# Linear springs in the Frank–van der Merwe soliton lattice

The spacing formula for misfit dislocations assumes that the film's bonds obey Hooke's law at every strain. I want to know what that assumption does at large misfit, where the spacing tends to $1/f$. For the numbers I use a model semiconductor monolayer, reduced to one atomic row on a rigid crystalline substrate.

## Conventions

The substrate period is $a$, the natural film spacing is $b$, and the misfit is $f=(b-a)/a$. I take $f>0$ first. Film atom $n$ sits at $x_n=a(n+\xi_n)$, and I treat $n$ as continuous. With $p=d\xi/dn$, the bond strain referred to $a$ is

$$\varepsilon=\frac{x_{n+1}-x_n-b}{a}\;\to\;p-f .$$

Energies are per film atom, in units of $\mu a^2$, where $\mu$ is the spring constant at zero strain. The substrate potential has full height $W$, and $l_0=\sqrt{\mu a^2/(2W)}$, so

$$V(\xi)=\frac{\sin^2\pi\xi}{2l_0^2}.$$

The bond energy is $\varphi(\varepsilon)$. Temperature is zero.

One dislocation corresponds to $\xi$ rising by 1. The spacing

$$P=\int_0^1\frac{d\xi}{p}$$

therefore counts film atoms per dislocation. The same stretch covers $P+1$ substrate periods, because $x_n/a=n+\xi_n$. A change in $P$ is the same number in either count.

## The derivation before Hooke's law is used

For a repeating profile with $p(\xi)>0$, the mean energy per atom is

$$\bar e[p]=\frac{\int_0^1(\varphi+V)\,d\xi/p}{\int_0^1 d\xi/p}.$$

Let $e$ be its minimum over profiles whose bonds stay where $\varphi''>0$. Then $\int_0^1(\varphi+V-e)\,d\xi/p$ is never negative for these profiles, and it vanishes at the minimising one. Making the integrand stationary in $p$ at each $\xi$ gives

$$p\,\varphi'(p-f)-\varphi(p-f)=V(\xi)-e. \tag{1}$$

The derivative of the left side with respect to $p$ is $p\varphi''$. This is positive, so the stationary point is a minimum.

Equation (1) also says that $(\varphi+V-e)/p=\varphi'$. Since the integral of the left side vanishes,

$$\int_0^1\varphi'(p-f)\,d\xi=0. \tag{2}$$

The bond tension, averaged over $\xi$ across one dislocation, is zero. Neither (1) nor (2) has used a linear spring.

## Where the assumption enters

Hooke's law is $\varphi=\varepsilon^2/2$. It enters twice.

First, it turns (1) into a quadratic without a linear term:

$$p^2=\frac{\sin^2\pi\xi}{l_0^2}+f^2-2e .$$

Writing $f^2-2e=(1-k^2)/(l_0^2k^2)$ gives

$$p=\frac{\sqrt{1-k^2\cos^2\pi\xi}}{l_0k},\qquad P=\frac{2l_0kK(k)}{\pi}.$$

Second, it turns (2) from a condition on tension into a condition on the slope itself:

$$\int_0^1p\,d\xi=f\quad\Longrightarrow\quad f=\frac{2E(k)}{\pi l_0k}.$$

Here $K$ and $E$ are the complete elliptic integrals of modulus $k$. As $k$ rises from 0 to 1, this $f$ falls from infinity to $f_c=2/(\pi l_0)$. Large misfit, $l_0f\gg1$, is thus the small-$k$ end.

## Dropping it

I keep the next term of the bond energy:

$$\varphi(\varepsilon)=\frac{\varepsilon^2}{2}-\frac{g\,\varepsilon^3}{6},\qquad \varphi''=1-g\varepsilon .$$

For $g>0$ the bond softens in tension and stiffens in compression. I stay on the branch $g\varepsilon<1$, where $\varphi''>0$.

It helps to scale by the misfit:

$$s=\frac{\varepsilon}{f},\qquad G=gf,\qquad A=\frac{1}{4l_0^2f^2}.$$

Then $V/f^2=A(1-\cos2\pi\xi)$. Dividing (1) by $f^2$ and collecting powers of $s$ gives

$$s+\frac{1-G}{2}s^2-\frac{G}{3}s^3=\eta-A\cos2\pi\xi,\qquad \eta=A-\frac{e}{f^2}. \tag{3}$$

The condition (2) becomes, with angle brackets for the average over $\xi$ from 0 to 1,

$$\langle s\rangle=\frac{G}{2}\langle s^2\rangle. \tag{4}$$

Large misfit means small $A$, and I hold $G$ fixed while expanding. To first order, $s=-A\cos2\pi\xi$. Equation (4) then makes $\langle s\rangle$, and with it $\eta$, second order. Inverting (3) to that order,

$$s=-A\cos2\pi\xi+\eta-\frac{1-G}{2}A^2\cos^2 2\pi\xi+O(A^3).$$

To second order, the two averages I need are

$$\langle s^2\rangle=\frac{A^2}{2},\qquad \langle s\rangle=\eta-\frac{(1-G)A^2}{4}.$$

Equation (4) fixes $\eta=A^2/4$ and hence $\langle s\rangle=GA^2/4$. The spacing follows from

$$fP=\left\langle\frac1{1+s}\right\rangle=1-\langle s\rangle+\langle s^2\rangle+O(A^3)
=1+\frac{A^2}{2}\left(1-\frac G2\right)+O(A^3).$$

Putting back $A$ and $G$,

$$\boxed{P=\frac1f\left[1+\frac{1-gf/2}{32\,l_0^4f^4}+O(A^3)\right]} \tag{5}$$

The first correction from bond anharmonicity is therefore

$$\Delta P=-\frac{g}{64\,l_0^4f^4}. \tag{6}$$

A quartic term in $\varphi$ would enter (3) and the tension condition at order $s^3$ and beyond. It leaves (5) unchanged at the order shown, so $g$ is the one anharmonic coefficient needed here.

## Reading the sign

With linear springs, the substrate modulation makes the spacing longer than $1/f$. The term responsible is $\langle s^2\rangle$, which comes from averaging $1/p$.

With $g>0$, equal excursions into tension and compression no longer give equal and opposite forces. The compressed bonds push harder than the stretched ones pull. Zero mean tension then requires a positive mean strain $\langle s\rangle$, and this lowers the average of $1/p$. Dislocations come closer together.

The two effects have the same dependence on $l_0$. Their ratio is

$$\frac{\Delta P}{P_{\rm lin}-1/f}=-\frac{gf}{2}$$

at leading order, where $P_{\rm lin}$ is the linear-spring spacing. A weaker substrate potential shrinks both terms and leaves this ratio alone. At $f=2/g$ they cancel, and for larger $f$ the spacing given by (5) lies below $1/f$.

## Size at large misfit

For the model monolayer I assume $l_0=$ 20 and $g=$ 12. The threshold for linear springs is then $f_c=$ 0.0318. I take a misfit $f=$ 0.1, which gives $l_0f=$ 2 and $A=$ 0.0625.

The limiting spacing is $1/f=$ 10 film atoms. Linear springs add 0.0195 atoms to it at leading order. The anharmonic correction (6) is −0.0117 atoms. Measured two ways, its magnitude is

- 0.117 percent of the spacing $1/f$;
- 60 percent of the linear-spring departure from $1/f$.

So at this misfit, dropping the assumption changes the spacing by less than one percent, yet removes more than half of the departure from the limit. The same $l_0$ and $g$ at larger misfits give, from (5) and (6):

| $f$ | $l_0f$ | linear-spring excess over $1/f$ (atoms) | correction $\Delta P$ (atoms) | net excess (atoms) |
|---|---|---|---|---|
| 0.1 | 2 | 0.0195 | −0.0117 | 0.00781 |
| 0.15 | 3 | 0.00257 | −0.00231 | 2.57 × 10⁻⁴ |
| 0.2 | 4 | 6.10 × 10⁻⁴ | −7.32 × 10⁻⁴ | −1.22 × 10⁻⁴ |

The net excess changes sign between the last two rows, since $2/g=$ 0.167. Relative to $1/f$, both the excess and the correction vanish as $l_0f\to\infty$ at fixed $gf$. The limit itself survives the loss of Hooke's law.

Each curve falls through zero at $f=2/g$, reaches a minimum, and then returns towards zero from below. Plotted is the net excess $P-1/f$ from (5) against misfit, with $l_0=$ 20 held fixed and $g=$ 11, 12 and 13. A larger $g$ moves the crossing to smaller misfit and deepens the minimum.

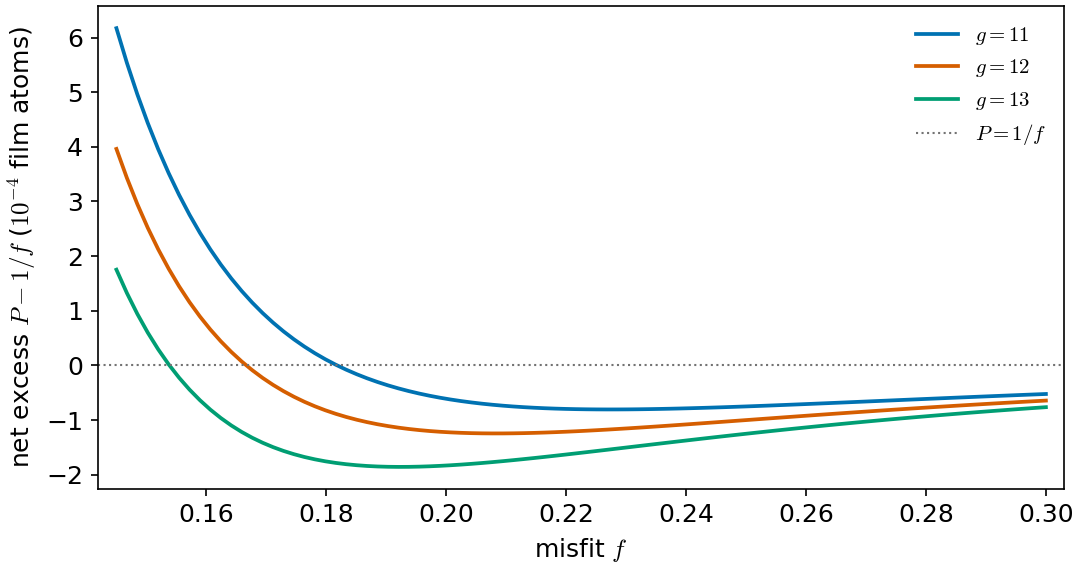

## Check without the expansion

I also solved (3) without expanding in $A$, for the first row of the table. I took the root $s$ that goes to zero with the right side, adjusted $\eta$ until (4) held, and integrated $1/(1+s)$ numerically.

| quantity | numerical solution | leading order |
|---|---|---|
| $fP-1$, linear springs | 0.00196 | 0.00195 |
| $fP-1$, anharmonic springs | 7.82 × 10⁻⁴ | 7.81 × 10⁻⁴ |
| difference | −0.00118 | −0.00117 |

The linear-spring entry comes from the elliptic-integral formulas. Shifting $\eta$ either way from its solved value raises the mean energy of the anharmonic row, as a minimum requires. That energy also lies below the coherent value $\varphi(-f)=f^2/2+gf^3/6$, so the dislocated state is the lower of the two.

## A film with the smaller lattice parameter

For $f<0$ I reflect $\xi\to-\xi$. This makes the slope positive again and reverses the sign of $\varepsilon$, which is equivalent to replacing $f$ by $|f|$ and $g$ by $-g$. Hence

$$P=\frac1{|f|}\left[1+\frac{1+g|f|/2}{32\,l_0^4f^4}+O(A^3)\right].$$

The correction now lengthens the spacing. At $|f|=$ 0.1 the net excess is 0.0312 atoms, against 0.00781 atoms for the film with the larger lattice parameter. Linear springs give both signs of misfit the same $P$. The cubic term separates them by $g/(32\,l_0^4f^4)$ at leading order, which is 0.0234 atoms here.